Dear colleague,

The exchange-correlation energy of a dilute electron layer in a silicon MOSFET can be enclosed between two numbers without solving the many-electron problem. I have set this out for you as a problem with its solution, first for a sheet and then for a wire.

## The problem

A sheet of electrons of zero thickness lies at the plane interface between silicon and a gate oxide. The temperature is zero and the density is uniform, $n_0$ = 10¹⁰ cm$^{-2}$. For silicon take the static dielectric constant $\epsilon_{\rm Si}$ = 11.7 (compiled room-temperature value, Ioffe Institute).

The rest is assumed, so the energies we find belong to this model. I assume that $\epsilon_{\rm Si}$ keeps its value at zero temperature, that the oxide has $\epsilon_{\rm ox}$ = 4, and that the electrons have an isotropic mass $m$ = 0.2 $m_e$. I also assume $g$ = 4 degenerate internal states, two spins times two valleys, which the interaction neither distinguishes nor changes. Both dielectrics fill half-spaces, and screening by the gate is left out. The method of images then gives the repulsion

$$v(r)=\frac{\kappa}{r},\qquad \kappa=\frac{e^2}{4\pi\epsilon_0\bar\epsilon},\qquad \bar\epsilon=\frac{\epsilon_{\rm Si}+\epsilon_{\rm ox}}{2}.\tag{1}$$

The wire is a one-dimensional channel with the same $m$ and $g$ and a uniform line density $n_1$ = 10⁵ cm$^{-1}$. Its electrons repel through a contact interaction $\eta\,\delta(x)$, with an assumed strength $\eta$ = 500 meV nm.

- **(a)** Which exponent $p$ can appear in a bound $E_{xc}\ge-C_D\,\kappa\int n^p\,d^Dr$ that holds for all densities in $D$ dimensions?
- **(b)** Find the exchange energy per electron of the sheet.
- **(c)** Prove a lower bound on its exchange-correlation energy per electron, $\varepsilon_{xc}$.
- **(d)** Find what the triangular crystal requires of $C_2$, and compare with exchange in the local density approximation (LDA).
- **(e)** Enclose $\varepsilon_{xc}$ of the sheet from both sides.
- **(f)** Find the best constant for the contact interaction, and enclose $\varepsilon_{xc}$ of the wire.

## Conventions

By a state I mean an antisymmetric $N$-electron wave function of finite kinetic energy, or a mixture of such functions. Let $T$ be the kinetic energy operator and $V$ the sum of the pair repulsions. For a state of density $n(\mathbf r)$, the Hartree energy $U$ and the indirect energy $W$ are

$$U[n]=\frac12\iint n(\mathbf r)\,v(|\mathbf r-\mathbf r'|)\,n(\mathbf r')\,d^Dr\,d^Dr',\qquad W=\langle V\rangle-U[n].\tag{2}$$

With $T_s[n]$ the minimum of $\langle T\rangle$ over states of density $n$, the exchange-correlation energy is

$$E_{xc}[n]=\min\langle T+V\rangle-T_s[n]-U[n],\tag{3}$$

where the minimum runs over the same states. The neutralizing charge supplies an external potential and does not enter (3).

The state that minimizes (3), with indirect energy $W_*$, has $\langle T\rangle\ge T_s$. Any other state of the same density serves as a trial state. Hence

$$W_*\le E_{xc}[n]\le\langle T\rangle_{\rm trial}-T_s[n]+W_{\rm trial}.\tag{4}$$

A lower bound on $W$ for all states is therefore a lower bound on $E_{xc}$. For the uniform sheet and wire I take energies per electron in the limit of large size, with edge terms dropped. Fourier transforms are $\tilde v(q)=\int v\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r$, so that (1) has $\tilde v=2\pi\kappa/q$.

## (a) Scaling fixes the exponent

Compress a state by a factor $\lambda>0$, so that its density becomes $n_\lambda(\mathbf r)=\lambda^Dn(\lambda\mathbf r)$. A change of variables shows that $\langle T\rangle$ is multiplied by $\lambda^2$, that $U$ and $W$ are multiplied by $\lambda$, and that

$$\int n_\lambda^p\,d^Dr=\lambda^{D(p-1)}\int n^p\,d^Dr .$$

Apply this to a single electron, for which $V=0$ and $E_{xc}=-U$. The proposed bound demands

$$\lambda\,U[n]\le C_D\,\kappa\,\lambda^{D(p-1)}\int n^p\,d^Dr\qquad\text{for all }\lambda>0 .$$

If $D(p-1)>1$ this fails as $\lambda\to0$, and if $D(p-1)<1$ it fails as $\lambda\to\infty$. Thus $p=1+1/D$. In three dimensions this is the Lieb–Oxford exponent $4/3$, and for your sheet the bound reads

$$E_{xc}[n]\ge-C_2\,\kappa\int n^{3/2}\,d^2r.\tag{5}$$

Scaling does not show that a finite constant exists. For the $1/r$ interaction in the plane, that is a theorem of Lieb, Solovej and Yngvason, and I let $C_2$ denote the smallest constant for which (5) holds. On a line, the Hartree integral of $1/|x|$ diverges at short distance, so part (f) needs its own interaction.

Every state puts a constraint on $C_2$. Combine (5) with the right side of (4) for the scaled state, and use $T_s\ge0$:

$$-C_2\,\kappa\,\lambda\int n^{3/2}\,d^2r\le\lambda^2\langle T\rangle+\lambda W .$$

Dividing by $\lambda$ and letting $\lambda\to0$, which is the limit of low density, removes the kinetic energy:

$$C_2\ge\frac{-W}{\kappa\int n^{3/2}\,d^2r}.\tag{6}$$

For a uniform sheet $\int n^{3/2}\,d^2r=N\sqrt{n_0}$, so the natural unit of energy per electron is $\kappa\sqrt{n_0}$. Our data give $\bar\epsilon$ = 7.85 and

$\kappa\sqrt{n_0}$ = (183.4 meV nm) × (0.0100 nm$^{-1}$) = 1.834 meV.

## (b) Exchange

The non-interacting ground state fills $g$ equal Fermi discs, so $n_0=gk_F^2/4\pi$. Its kinetic energy per electron is $t_s=\hbar^2k_F^2/4m$, and its indirect energy is the exchange energy.

Exchange couples two occupied plane waves of the same internal state through $\tilde v(q)$, where $\mathbf q$ is the difference of their wave vectors. The number of such pairs is proportional to the overlap area of two Fermi discs whose centres are $q$ apart,

$$B(q)=2k_F^2\left(\arccos y-y\sqrt{1-y^2}\right),\qquad y=\frac{q}{2k_F}\le1 .$$

The exchange energy per electron is then

$$\varepsilon_x=-\frac{g}{2n_0}\int\frac{d^2q}{(2\pi)^2}\,\frac{2\pi\kappa}{q}\,\frac{B(q)}{(2\pi)^2}=-\frac{g\kappa k_F^3}{2\pi^2n_0}\int_0^1\left(\arccos y-y\sqrt{1-y^2}\right)dy .$$

The last integral is $1-1/3=2/3$, which leaves

$$\varepsilon_x=-\frac{4\kappa k_F}{3\pi}=-A_g\,\kappa\sqrt{n_0},\qquad A_g=\frac{8}{3\sqrt{\pi g}}.\tag{7}$$

Using (7) at each point defines $E_x^{\rm LDA}=-A_g\kappa\int n^{3/2}\,d^2r$. This has the form of (5), so the bound can be written $E_{xc}\ge(C_2/A_g)\,E_x^{\rm LDA}$.

For your layer $k_F$ = 0.0177 nm$^{-1}$ and $\hbar^2/m$ = 381 meV nm$^2$. It follows that $t_s$ = 0.0299 meV and

$\varepsilon_x$ = −0.7523 × 1.834 meV = −1.38 meV.

This state has $\langle T\rangle=T_s$, so (4) gives a first upper bound, $\varepsilon_{xc}\le\varepsilon_x$.

## (c) A lower bound for the uniform sheet

Split the interaction into a short-range and a long-range part, with an arbitrary inverse length $a>0$:

$$v=v_s+v_l,\qquad v_s=\kappa\,\frac{\operatorname{erfc}(ar)}{r},\qquad v_l=\kappa\,\frac{\operatorname{erf}(ar)}{r}=\frac{2\kappa}{\sqrt\pi}\int_0^a e^{-t^2r^2}\,dt .$$

Integrating $v_s$ over the plane, and transforming the Gaussians in $v_l$, gives

$$\tilde v_s(0)=\frac{2\sqrt\pi\,\kappa}{a},\qquad \tilde v_l(q)=\frac{2\pi\kappa}{q}\operatorname{erfc}\frac{q}{2a},\qquad v_l(0)=\frac{2a\kappa}{\sqrt\pi}.\tag{8}$$

Since $W$ is linear in the interaction, $W=W_s+W_l$, and we can bound the two parts separately.

In $W_s$ the pair energy is non-negative, because $v_s>0$. In the Hartree term use $n(\mathbf r)n(\mathbf r')\le[n(\mathbf r)^2+n(\mathbf r')^2]/2$. Together these give $W_s\ge-\tfrac12\tilde v_s(0)\int n^2\,d^2r$.

For $W_l$ introduce $\rho_{\mathbf q}=\sum_je^{-i\mathbf q\cdot\mathbf r_j}$. Adding and subtracting the finite self-interaction $v_l(0)/2$ of each electron gives

$$W_l=\frac12\int\frac{d^2q}{(2\pi)^2}\,\tilde v_l(q)\left[\langle|\rho_{\mathbf q}|^2\rangle-|\langle\rho_{\mathbf q}\rangle|^2\right]-\frac N2\,v_l(0).\tag{9}$$

The bracket is a variance and $\tilde v_l$ is positive, so the integral is non-negative. Every state therefore obeys

$$W\ge-\kappa\left(\frac{\sqrt\pi}{a}\int n^2\,d^2r+\frac{aN}{\sqrt\pi}\right).$$

The best choice is $a^2=(\pi/N)\int n^2\,d^2r$, which makes the two terms equal. With (4) we obtain

$$E_{xc}[n]\ge-2\kappa\left(N\int n^2\,d^2r\right)^{1/2},\qquad\text{so that}\qquad\varepsilon_{xc}\ge-2\kappa\sqrt{n_0}.\tag{10}$$

For your layer the right side is −3.67 meV.

By the Cauchy–Schwarz inequality, $(N\int n^2)^{1/2}\ge\int n^{3/2}$, with equality when the density is constant wherever it is non-zero. So (10) proves the form (5) with the constant 2 for such flat densities, and it leaves the constant for general densities open.

## (d) The triangular crystal

Take $N$ sites $\mathbf R_j$ that form a parallelogram of a Bravais lattice with cell area $1/n_0$, and put one electron on each. Shift all of them by a common vector $\mathbf u$, and average $\mathbf u$ uniformly over a primitive cell. The density is then $n_0$ on the $N$ cells and zero outside.

Point electrons are a limit of admissible states. Replace each by a narrow packet and antisymmetrize; packets that do not overlap produce no exchange terms. At fixed $N$, both $W$ and $\int n^{3/2}$ tend to their point values as the packets shrink. Since (6) contains no kinetic energy, it holds in this limit too.

The common shift leaves all pair distances unchanged. For large $N$ the short-range part per electron therefore becomes

$$\frac{W_s}{N}\to\frac12\sum_{\mathbf R\ne0}v_s(R)-\frac{n_0}{2}\,\tilde v_s(0).$$

For the long-range part, let $f(\mathbf q)$ be the cell average of $e^{-i\mathbf q\cdot\mathbf u}$. The variance in (9) equals $|\sum_je^{-i\mathbf q\cdot\mathbf R_j}|^2\,(1-|f|^2)$. As both sides of the parallelogram grow, Fejér's theorem gives, under an integral with a continuous weight,

$$\frac1N\Big|\sum_je^{-i\mathbf q\cdot\mathbf R_j}\Big|^2\to(2\pi)^2n_0\sum_{\mathbf G}\delta(\mathbf q-\mathbf G),$$

where $\mathbf G$ runs over the reciprocal lattice. At $\mathbf G\ne0$ we have $f=0$. Near $q=0$ the factor $1-|f|^2$ vanishes as $q^2$ while $\tilde v_l$ grows as $1/q$, so the weight is continuous and the term $\mathbf G=0$ contributes nothing. With (8), the indirect energy per electron is

$$\frac w\kappa=\frac12\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(aR)}{R}+\pi n_0\sum_{\mathbf G\ne0}\frac{\operatorname{erfc}(G/2a)}{G}-\frac{\sqrt\pi\,n_0}{a}-\frac{a}{\sqrt\pi}.\tag{11}$$

In the plane, the reciprocal lattice is the direct lattice turned by a right angle and multiplied by $2\pi n_0$. Choose $a=\sqrt{\pi n_0}$. Then $G/2a=aR$, the two sums in (11) coincide, and each of the last two terms is $-\sqrt{n_0}$. In terms of $\xi=R\sqrt{n_0}$,

$$w=-c\,\kappa\sqrt{n_0},\qquad c=2-\sum_{\mathbf R\ne0}\frac{\operatorname{erfc}(\sqrt\pi\,\xi)}{\xi}.\tag{12}$$

The sum is the amount by which the crystal lies above the bound (10), in units of $\kappa\sqrt{n_0}$.

The triangular lattice of spacing $d$ has cell area $\sqrt3\,d^2/2=1/n_0$, which for your layer means $d$ = 107.5 nm. Its sites have $\xi^2=(2/\sqrt3)(i^2+ij+j^2)$ with integers $i$ and $j$. The first three shells contribute as follows.

| $i^2+ij+j^2$ | Sites | $\xi$ | Contribution to the sum |
|---|---|---|---|
| 1 | 6 | 1.0746 | 0.03947 |
| 3 | 6 | 1.8612 | 9.9 × 10⁻⁶ |
| 4 | 6 | 2.1491 | 2.0 × 10⁻⁷ |

Further shells leave the printed figures of $c$ unchanged. Inserting (12) in (6), we find

**$C_2\ge c$ = 1.9605.**

At your density the crystal has $w$ = −3.60 meV per electron. For flat densities, (10) and (12) confine the best constant to the interval from $c$ to 2, whose ends differ by 2.0 percent.

The constant $c$ does not depend on $g$, since the packets do not overlap. The exchange coefficient does, so the ratio to LDA exchange is $c/A_g=3c\sqrt{\pi g}/8$.

| Internal states | $A_g$ | $\varepsilon_x$ at $n_0$ (meV) | $c/A_g$ |
|---|---|---|---|
| Spin alone, $g=2$ | 1.064 | −1.95 | 1.84 |
| Spin and valley, $g$ = 4 | 0.7523 | −1.38 | 2.61 |

## (e) Enclosing the energy of the sheet

At a finite density we must pay the kinetic energy of the packets in (4). Give each the shape $\phi\propto1-s^2/b^2$ within a distance $s<b$ of its site, and zero outside. Put $b=\beta d$ with $\beta<1/2$, so that neighbours do not overlap. Integration over the disc gives $\langle s^2\rangle=b^2/4$ and a kinetic energy $3\hbar^2/mb^2$ per electron.

The spreading also raises the repulsion. The relative displacement $\mathbf z$ of two electrons from their sites is isotropic, with $\langle z^2\rangle=b^2/2$ and $z/R\le2\beta$. Averaging the Legendre expansion over directions in the plane gives

$$\overline{\frac1{|\mathbf R+\mathbf z|}}=\frac1R\sum_{l=0}^\infty[P_{2l}(0)]^2\left(\frac zR\right)^{2l}\le\frac1R+\frac{z^2}{4R^3(1-4\beta^2)} .$$

The inequality holds because every coefficient after the first is at most $1/4$, which leaves a geometric series.

We need the sum of $R^{-3}$ over the lattice. The $k$-th hexagonal ring around a site holds $6k$ sites. Those of the first ring are at distance $d$, and those of the others at no less than $\sqrt3\,kd/2$. Hence

$$\sum_{\mathbf R\ne0}\frac{d^3}{R^3}\le6+6\left(\frac2{\sqrt3}\right)^3\left(\frac{\pi^2}6-1\right)<12 .$$

Counting each pair once, the repulsion per electron rises by at most $3\kappa\beta^2/[4d(1-4\beta^2)]$.

The Hartree energy per electron is unchanged for a large sheet. Its change is an integral of the Fejér type with the weight $\tilde v\,|f|^2(1-|\chi|^2)$, where $\chi$ is the transform of the normalized packet density, and this weight vanishes at every $\mathbf G$, including zero. Equation (4) now gives

$$\varepsilon_{xc}\le-c\,\kappa\sqrt{n_0}+\frac{3\hbar^2}{m\beta^2d^2}+\frac{3\kappa\beta^2}{4d(1-4\beta^2)}-t_s.\tag{13}$$

Any $\beta<1/2$ is allowed, and I take $\beta=1/3$. The terms of (13) are then, in order,

(-3.596 + 0.891 + 0.256 − 0.030) meV = -2.479 meV.

This lies below $\varepsilon_x$, so it is the stronger of our two upper bounds. Together with (10), the answer for your layer is

**−3.67 meV ≤ $\varepsilon_{xc}$ ≤ −2.48 meV.**

The correlation energy $\varepsilon_{xc}-\varepsilon_x$ thus lies between −2.29 meV and −1.10 meV. If you adopt as a further premise the conjecture that the crystal is optimal among all states, so that $C_2=c$, the lower end for $\varepsilon_{xc}$ rises to −3.60 meV.

Now let the density fall, and choose $\beta\propto n_0^{1/8}$. Relative to $\kappa\sqrt{n_0}$, the second and third terms of (13) vanish as $n_0^{1/4}$ and the last as $n_0^{1/2}$. In the dilute limit $-\varepsilon_{xc}/\kappa\sqrt{n_0}$ is therefore confined between $c$ and 2, without any conjecture. With your four internal states, $\varepsilon_{xc}/\varepsilon_x$ is then confined between 2.61 and 2.66. The ratio 1.84 belongs to $g=2$: multiplied by the exchange energy for $g=4$, it would give a supposed lower bound that the dilute layer violates.

The density $n_0$ varies in the figure, which shows the bounds on $\varepsilon_{xc}/\kappa\sqrt{n_0}$ for $g$ = 4, $m$ = 0.2 $m_e$ and $\bar\epsilon$ = 7.85. With $\beta=1/3$, the bound (13) improves on exchange below about 5.2 × 10¹⁰ cm$^{-2}$, but it levels off above the crystal value $-c$. With $\beta\propto n_0^{1/8}$, matched to $1/3$ at your density, it approaches $-c$ as the layer is depleted, leaving only the narrow gap to the lower bound $-2$.

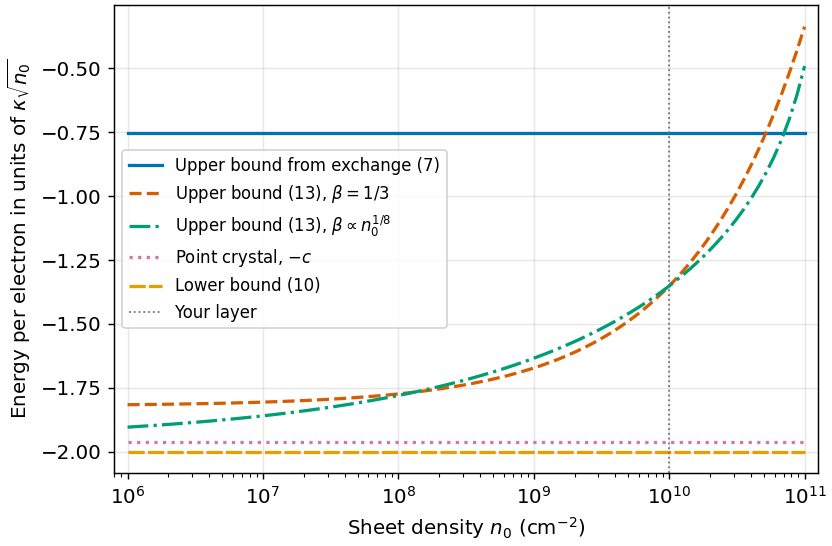

## (f) The wire

Since $\delta(\lambda x)=\delta(x)/\lambda$, the contact interaction scales as $1/r$ does. The argument of part (a), with $D=1$ and $\eta$ in place of $\kappa$, gives $p=2$.

Here the constant follows directly. The Hartree energy (2) is $U=(\eta/2)\int n^2\,dx$, and $\langle V\rangle\ge0$ for $\eta>0$. Every state has $W\ge-U$, so (4) yields

$$E_{xc}[n]\ge-\frac\eta2\int n^2\,dx.\tag{14}$$

A single electron has $E_{xc}=-U$ and attains (14). The constant $1/2$ is therefore the best possible.

To find the exchange energy, take a determinant whose orbitals each belong to one internal state $\sigma$. The delta function evaluates the density matrix of each $\sigma$ on its diagonal, where it equals the density $n_\sigma$. For equal populations $n_\sigma=n/g$,

$$E_x=-\frac\eta2\sum_\sigma\int n_\sigma^2\,dx=-\frac{\eta}{2g}\int n^2\,dx.\tag{15}$$

This expression is already local, so it coincides with its LDA. The ratio of (14) to (15) is $g$. It equals **2 for spin alone**, and 4 for our model with two valleys.

For an upper bound, put all electrons in one internal state and fill the plane waves up to the wave number $\pi n_1$. The spatial wave function is antisymmetric and vanishes when two electrons meet, so $\langle V\rangle=0$ and $W=-U$. The kinetic energy per electron is $\pi^2\hbar^2n_1^2/6m$. The non-interacting ground state shares the electrons among $g$ internal states, and its kinetic energy is smaller by the factor $1/g^2$. Equations (4) and (14) give

$$-\frac{\eta n_1}{2}\le\varepsilon_{xc}\le-\frac{\eta n_1}{2}+\frac{\pi^2\hbar^2n_1^2}{6m}\left(1-\frac1{g^2}\right).\tag{16}$$

With our data,

$\eta n_1/2$ = (500 meV nm) × (0.0100 nm$^{-1}$)/2 = 2.50 meV,

and the kinetic term in (16) is 0.0588 meV. The answer for the wire is

**−2.50 meV ≤ $\varepsilon_{xc}$ ≤ −2.44 meV.**

Equation (15) gives $\varepsilon_x$ = −0.625 meV, so $\varepsilon_{xc}/\varepsilon_x$ lies between 3.91 and 4. The width of the interval (16) is 2.4 percent of $\eta n_1/2$, and this fraction is proportional to $n_1$. As you deplete the wire, the ratio of its exchange-correlation energy to the bound (14) therefore tends to one.